Ripple under repeated heat sources: margin comments

THE RESULT
A stack fills z > 0, with z measured inwards from its surface and x along it. Its homogenised conductivities k_x and k_z are constants, the state is steady, and no heat is released inside. A sinusoidal surface temperature ripple of period p along x then decays as

exp(−z/δ), with δ = (p/2π) √(k_z/k_x).

THE QUESTION
Repeated heat sources of pitch p = 3 mm lie on a graphite sheet spreader whose planes are parallel to the surface. The spreader is modelled as the half-space above, with assumed conductivities k_x = 1200 W/(m K) and k_z = 6 W/(m K); the numbers below belong to this model. The flux entering the surface is J₀ + J cos(2πx/p), with J = 50 W/cm² and J₀ ≥ J. Let θ(z) be the amplitude of the temperature ripple. How do δ, θ(0) and θ(d) at d = 100 µm respond if

(a) the pitch is halved,
(b) k_x is doubled,
(c) k_z is doubled,
(d) the overall conductivity scale is doubled, so that k_x and k_z both double?

Each change starts from the original state, with J₀, J and d held fixed.

COMMENTS ON THE RESULT

1. "decays": where the square root comes from.
The heat balance is k_x ∂²T/∂x² + k_z ∂²T/∂z² = 0. Inserting cos(2πx/p) exp(−sz) gives k_z s² = k_x (2π/p)². The ripple must stay bounded as z → ∞, so s is the positive root, and 1/s = δ. The conductivities multiply second derivatives, so their ratio fixes the square of a length ratio.

2. "ripple": what does not decay.
The complete field is

T = T₀ − J₀z/k_z + θ(z) cos(2πx/p),

where T₀ is the mean surface temperature. The mean flux J₀ keeps its gradient at every depth. The equation is linear, so J₀ affects neither δ nor θ.

3. "surface temperature": what sets the amplitude.
Here the sources prescribe a flux. Matching −k_z ∂T/∂z at z = 0 gives k_z θ(0)/δ = J, hence

θ(0) = Jδ/k_z = Jp / (2π √(k_x k_z)), and θ(z) = θ(0) exp(−z/δ).

The ratio of the conductivities sets the depth; their product sets the surface amplitude.

4. "along x": where the heat goes.
Between a crest at x = 0 and the plane x = p/4, the rippling part of the flux brings in Jp/2π per unit length of stripe. The sideways flow through that plane, summed over all depths, is k_x (2π/p) θ(0) δ, which is also Jp/2π. The excess heat under a crest therefore all leaves sideways, towards the trough.

THE RESPONSE, BY REASONING

(a) Pitch halved.
Crest and trough move closer together, so the sideways path is shorter. Both δ and θ(0) are proportional to p and halve. At depth d a weaker ripple also decays faster, so θ(d) falls by more than half.

(b) k_x doubled.
Heat escapes sideways more easily. Both δ and θ(0) fall by the factor √2, and θ(d) falls by more than that.

(c) k_z doubled.
Two effects compete. A smaller surface ripple now drives the same flux inwards, so θ(0) falls by √2; but δ grows by √2, so the ripple reaches deeper. For a small change,

∂ ln θ/∂ ln k_z = ½ (z/δ − 1).

The ripple weakens above z = δ and strengthens below it. For a full doubling, equating the old and new θ moves the dividing depth to z = δ ln 2/(2 − √2) = 1.18 δ, with δ the original value. Since d = 2.96 δ lies deeper, θ(d) rises.

Had the sources prescribed the surface temperature instead, θ(0) would be fixed and the ripple would rise at every z > 0.

(d) Both doubled.
The ratio k_z/k_x is unchanged, and so is δ. The same flux needs half the temperature differences, so θ halves at every depth. At a given pitch, the decay depth is thus set by the ratio k_z/k_x, not by k_x alone.

THE RESPONSE, BY CALCULATION

Original state: δ = 33.8 µm; θ(0) = 2.81 K; θ(d) = 0.146 K.

(a) δ = 16.9 µm; θ(0) = 1.41 K; θ(d) = 0.00376 K.
θ(d) changes by the factor ½ exp(−d/δ) = 0.0259.

(b) δ = 23.9 µm; θ(0) = 1.99 K; θ(d) = 0.0302 K.
The factor is (1/√2) exp[−(√2 − 1) d/δ] = 0.207.

(c) δ = 47.7 µm; θ(0) = 1.99 K; θ(d) = 0.245 K.
The factor is (1/√2) exp[(1 − 1/√2) d/δ] = 1.68.

(d) δ = 33.8 µm; θ(0) = 1.41 K; θ(d) = 0.0728 K.
The factor is ½.

In these four factors δ is the original depth. Every predicted sign is confirmed. In (c) the surface ripple falls while the ripple at d grows: a reading at one depth does not give the sign of the response at another.

The ripple amplitude θ(z) in the original state is compared with that after each of the four changes, from the surface down to d = 100 µm, with J = 50 W/cm² throughout; the original state has p = 3 mm, k_x = 1200 W/(m K) and k_z = 6 W/(m K). On the logarithmic scale (d) runs parallel to the original line, while (a) and (b) start below it and fall away more steeply. Only (c) crosses it, at z = 39.9 µm: the ripple is weaker above this depth and stronger below.

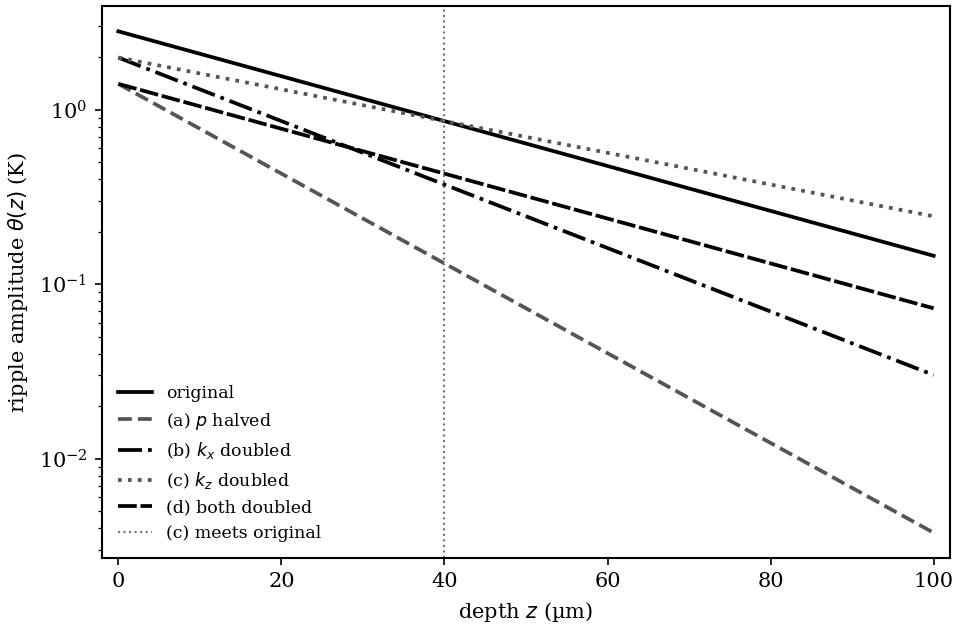

